In spinodal decomposition, a composition wave of wavenumber $k$ grows at a rate $\alpha k^2-\beta k^4$: uphill diffusion drives it, while the cost of gradients damps short waves. A train of atomic steps on hot, subliming silicon obeys a close relative of this law. Here terrace widths vary, an assumed 0.3 eV barrier at descending edges drives bunching, and step repulsion damps it:

$$\mathrm{Re}\,\omega=b\rho s-Ks^2,\qquad s=1-\cos q,$$

with $\rho$ the net loss and $b,K>0$ constants at fixed temperature.

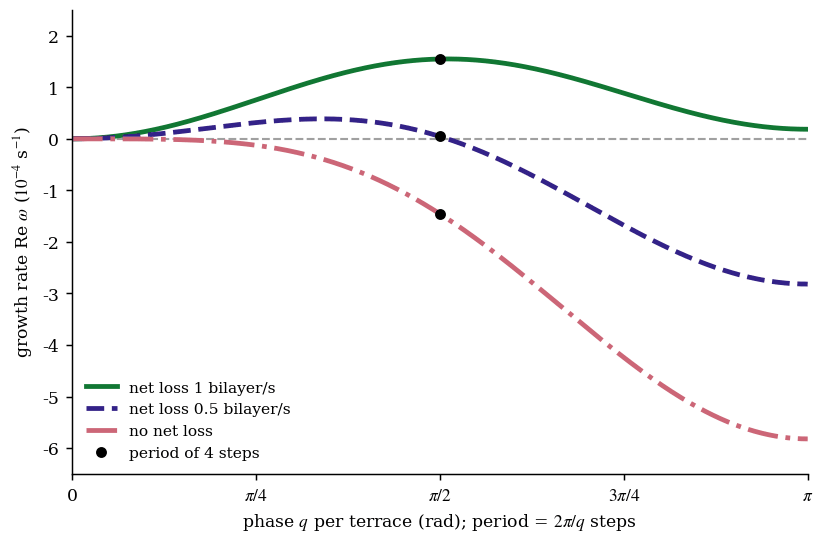

The dashed curve has the familiar spinodal shape: a hump, then a cutoff. But steps are discrete, so the spectrum ends at a period of two steps. The green curve reaches that end before damping wins, leaving no stable short waves.

The drive also changes sign differently. An alloy must leave the spinodal region; here, extra incident flux suffices, since growth is simply negative $\rho$.

That gives a rate not drawn. The black dots are equally spaced, about 1.5 units apart, for each 0.5 bilayer/s. For growth at 1 bilayer/s, continue two spacings below the lowest dot: about $-4.5\times10^{-4}\ \mathrm{s^{-1}}$. A four-step disturbance then decays by a factor $e$ in roughly 37 minutes. This linear model assumes low adatom coverage and no electromigration; real hot Si(111) can evolve much faster.